# Pressure needed to extrude a thin plastic bond ring

## Result

A long straight side of a metal bond ring has width $W$ and thickness $h\ll W$. It lies between two rigid wafers to which it sticks, and its metal yields in shear at the stress $k$. The mean pressure $p_c$ at which it flows sideways is approximately

$$
p_u=2k\left(1+\frac{W}{4h}\right)=2k+\frac{kW}{2h}.
$$

Under the premises below, and for $W\ge h/2$, this value belongs to a two-sided bound:

$$
k\left(\frac{W}{2h}-\frac18\right)\;\le\;p_c\;\le\;2k\left(1+\frac{W}{4h}\right).
$$

The difference between the two bounds is $(2+1/8)k$, whatever the value of $W/h$. Hence

$$
0\le\frac{p_u-p_c}{p_u}\le\left(4+\frac14\right)\frac{h}{W+4h},
$$

and $p_c/p_u\to1$ as $h/W\to0$.

## Premises and conventions

**Geometry.** The strip occupies $|x|\le W/2$, $|y|\le h/2$ and is long in $z$. Its velocity lies in the $xy$ plane and does not depend on $z$. All forces and powers are taken per unit length in $z$. Inertia and body forces are left out. The symbols $W$ and $h$ denote the current dimensions.

**Stress.** Tension is positive. The in-plane components are $\sigma_x$, $\sigma_y$ and $\tau=\tau_{xy}$. With $q=(\sigma_x-\sigma_y)/2$, the yield condition for plane flow is

$$
q^2+\tau^2\le k^2 .
$$

**Flow.** The metal is isotropic, incompressible and rigid–perfectly plastic. It deforms where $q^2+\tau^2=k^2$, and there the vector $(\dot\varepsilon_x,\dot\varepsilon_{xy})$ is parallel to $(q,\tau)$ and has the same sense. Here $\dot\varepsilon_{xy}$ is the tensor shear rate, half the engineering shear rate.

**Wafers.** Each wafer moves towards the midplane $y=0$ at speed $V/2$, without lateral motion or rotation. Sticking means that metal can move along a wafer only by shearing within the metal next to the face, at shear stress $k$.

**Sides.** The faces $x=\pm W/2$ carry no traction.

The mean pressure $\bar p$ is the normal force per unit length divided by $W$. Vertical force balance makes it the same on both wafers. The wafers therefore supply the power $VW\bar p$.

## Proof of the upper bound

Take any stress field that is in equilibrium, satisfies the yield condition and carries the mean pressure $\bar p$. Test it with the velocity field

$$
v_x=\frac{Vx}{h},\qquad v_y=-\frac{Vy}{h}.
$$

This field has $v_y=\mp V/2$ at $y=\pm h/2$, as the wafers require. Its strain rates are $\dot\varepsilon_x=V/h$, $\dot\varepsilon_y=-V/h$ and $\dot\varepsilon_{xy}=0$, so it preserves volume.

The principle of virtual power equates the power of the surface tractions to the internal power. If $t_x$ is the shear traction exerted by a wafer on the metal, then

$$
VW\bar p+\sum_{\text{faces}}\int_{-W/2}^{W/2}t_xv_x\,dx
=\int_{-h/2}^{h/2}\int_{-W/2}^{W/2}(\sigma_x-\sigma_y)\frac{V}{h}\,dx\,dy .
$$

The yield condition gives $\sigma_x-\sigma_y\le2k$ and $|t_x|\le k$. Moving the shear term to the right and inserting these limits gives

$$
VW\bar p\le
2k\,\frac{V}{h}\,Wh
+2\int_{-W/2}^{W/2}k\,\frac{V|x|}{h}\,dx .
$$

Since $\int_{-W/2}^{W/2}|x|\,dx=W^2/4$, this becomes

$$
VW\bar p\le VW\left(2k+\frac{kW}{2h}\right).
$$

Division by $VW$ yields

$$
\bar p\le2k+\frac{kW}{2h}=p_u .
$$

The stress in a flowing strip is itself in equilibrium and within yield, so $p_c\le p_u$. The same inequality shows that a strip loaded above $p_u$ cannot remain at rest.

The two terms have separate origins. The term $2k$ comes from uniform thinning of the metal. The term $kW/(2h)$ comes from shear along the two wafer faces.

## Comparison with a trial stress field

For the lower bound, let $(\sigma,v)$ be the stress and velocity in the flowing strip. Let $\sigma^*$ be any trial stress field that is in equilibrium, leaves the sides free of traction and satisfies the yield condition. Its mean pressure is $p^*$.

Incompressibility gives $\dot\varepsilon_y=-\dot\varepsilon_x$. The internal power density of the actual stress is therefore

$$
\sigma_x\dot\varepsilon_x+\sigma_y\dot\varepsilon_y+2\tau\dot\varepsilon_{xy}
=2\left(q\dot\varepsilon_x+\tau\dot\varepsilon_{xy}\right)
=2k\sqrt{\dot\varepsilon_x^2+\dot\varepsilon_{xy}^2}.
$$

The last equality holds because the two vectors are parallel and $(q,\tau)$ has length $k$. For the trial stress, the Cauchy–Schwarz inequality gives

$$
2\left(q^*\dot\varepsilon_x+\tau^*\dot\varepsilon_{xy}\right)
\le2k\sqrt{\dot\varepsilon_x^2+\dot\varepsilon_{xy}^2}.
$$

The actual stress thus delivers at least as much power to the deformation as the trial stress does.

The same ordering holds on any surface where the tangential velocity jumps by $\Delta v$, including a sheared layer next to a wafer. The actual stress delivers $k|\Delta v|$ per unit area there, while the trial stress delivers at most this amount because its shear component does not exceed $k$.

Apply virtual power with the actual velocity to both stress fields and subtract. The external powers are $VWp_c$ and $VWp^*$, so

$$
VW(p_c-p^*)\ge0,\qquad\text{hence}\qquad p_c\ge p^* .
$$

## Construction of the trial stress

Set $b=h/8$ and $\eta=2y/h$. For $0\le x\le W/2$, define a trapezoidal function $g(x)$ by

$$
g(x)=
\begin{cases}
x/b, & 0\le x\le b,\\
1, & b\le x\le W/2-b,\\
(W/2-x)/b, & W/2-b\le x\le W/2,
\end{cases}
$$

and continue it to negative $x$ by $g(-x)=-g(x)$. The three intervals fit when $2b\le W/2$, which is the condition $W\ge h/2$. Now choose

$$
\tau^*=-kg\eta,\qquad
\sigma_x^*=-\frac{2k}{h}\int_x^{W/2}g(s)\,ds,
$$

$$
\sigma_y^*=\sigma_x^*-\frac{kh}{4}\,g'(x)\,(1-\eta^2).
$$

**Equilibrium.** Within each interval $g'$ is constant. Differentiation gives

$$
\frac{\partial\sigma_x^*}{\partial x}+\frac{\partial\tau^*}{\partial y}
=\frac{2kg}{h}-\frac{2kg}{h}=0,
$$

$$
\frac{\partial\tau^*}{\partial x}+\frac{\partial\sigma_y^*}{\partial y}
=-kg'\eta+kg'\eta=0 .
$$

Where intervals meet, $g'$ and therefore $\sigma_y^*$ may jump. The traction on such a vertical line consists of $\sigma_x^*$ and $\tau^*$, both of which are continuous, so forces balance across it.

**Free sides.** At $x=W/2$ the integral and $g$ both vanish, so $\sigma_x^*=\tau^*=0$. Because $g$ is odd, the same holds at $x=-W/2$.

**Yield.** On the sloping parts of $g$, $|g'|=8/h$ and thus $|q^*|=k(1-\eta^2)$. Since $|g|\le1$ and $|\eta|\le1$,

$$
\frac{q^{*2}+\tau^{*2}}{k^2}
\le(1-\eta^2)^2+\eta^2
=1-\eta^2(1-\eta^2)\le1 .
$$

On the flat parts $q^*=0$ and $|\tau^*|=k|\eta|\le k$. The trial stress therefore satisfies the yield condition everywhere.

## Proof of the lower bound

At the wafer faces $\eta^2=1$, so the trial contact pressure is $-\sigma_y^*=-\sigma_x^*$. Its mean is

$$
p^*=\frac{2}{W}\int_0^{W/2}\frac{2k}{h}\int_x^{W/2}g(s)\,ds\,dx .
$$

Exchanging the order of integration gives

$$
p^*=\frac{4k}{hW}\int_0^{W/2}s\,g(s)\,ds .
$$

On $0\le s\le W/2$ the trapezoid is symmetric about $s=W/4$, and its area is $W/2-b$. Therefore

$$
\int_0^{W/2}s\,g(s)\,ds=\frac W4\left(\frac W2-b\right),
$$

and, with $b=h/8$,

$$
p^*=\frac{k}{h}\left(\frac W2-\frac h8\right)
=k\left(\frac{W}{2h}-\frac18\right).
$$

The comparison $p_c\ge p^*$ supplies the lower bound. Subtracting it from $p_u$ leaves

$$
p_u-p^*=2k+\frac k8 .
$$

Division by $p_u=k(4h+W)/(2h)$ gives the relative bound stated at the start. Its right-hand side tends to zero with $h/W$, which proves the thin-strip limit.

## Criterion at a given pressure

Solving the two bounds for $W/h$ gives a criterion for an applied mean pressure $\bar p$:

- If $2\bar p/k-4>W/h$, then $\bar p>p_u$ and the strip cannot remain at rest.
- If $2\bar p/k+1/4<W/h$, then $\bar p$ lies below the lower bound and the strip cannot flow.

Between these ratios the two bounds alone do not decide whether it flows.

Two parallel lines separate the pressures at which the strip cannot remain at rest, above the upper line, from those at which it cannot flow, below the lower one. They are the two bounds on $p_c$, divided by $k$ and plotted against $W/h$. The undecided band between them keeps its height while the pressures grow, so it matters less and less for thinner strips.

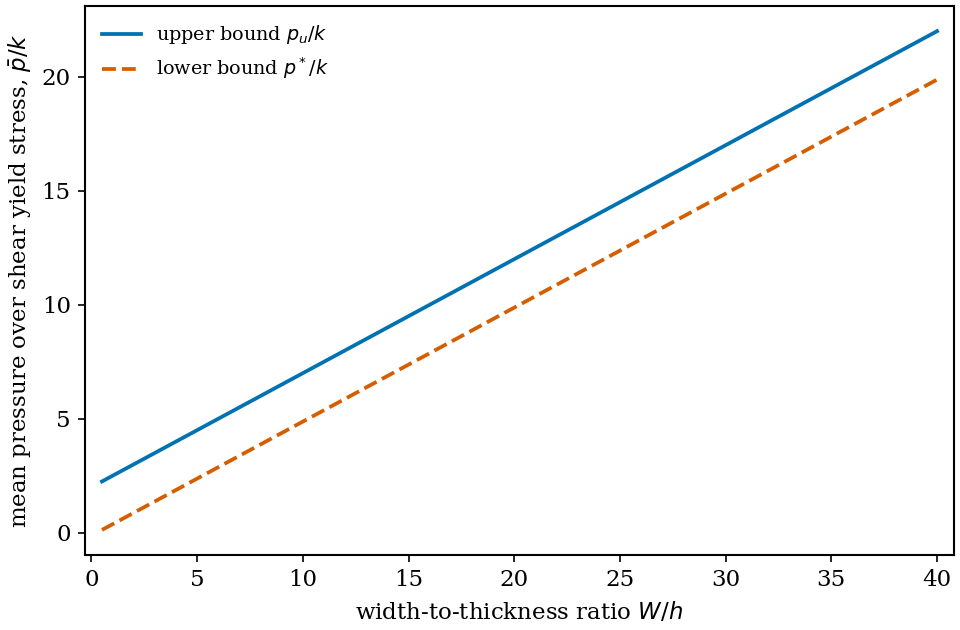

## Numerical illustration

Consider one straight side of a model Cu frame bonded at 350 °C. The side is 40 µm wide and 1 µm thick. The shear yield stress at the bonding temperature is assumed to be 25 MPa.

The width-to-thickness ratio is 40, and the formula gives

$$
p_u=2k\left(1+\frac{W}{4h}\right),
$$

which is 550 MPa. The lower bound is 497 MPa, so the flow pressure of the model lies between these two values. The formula exceeds it by at most 9.66 % of $p_u$.

The corresponding force per unit length, $p_uW$, is 22 N per millimetre of straight side.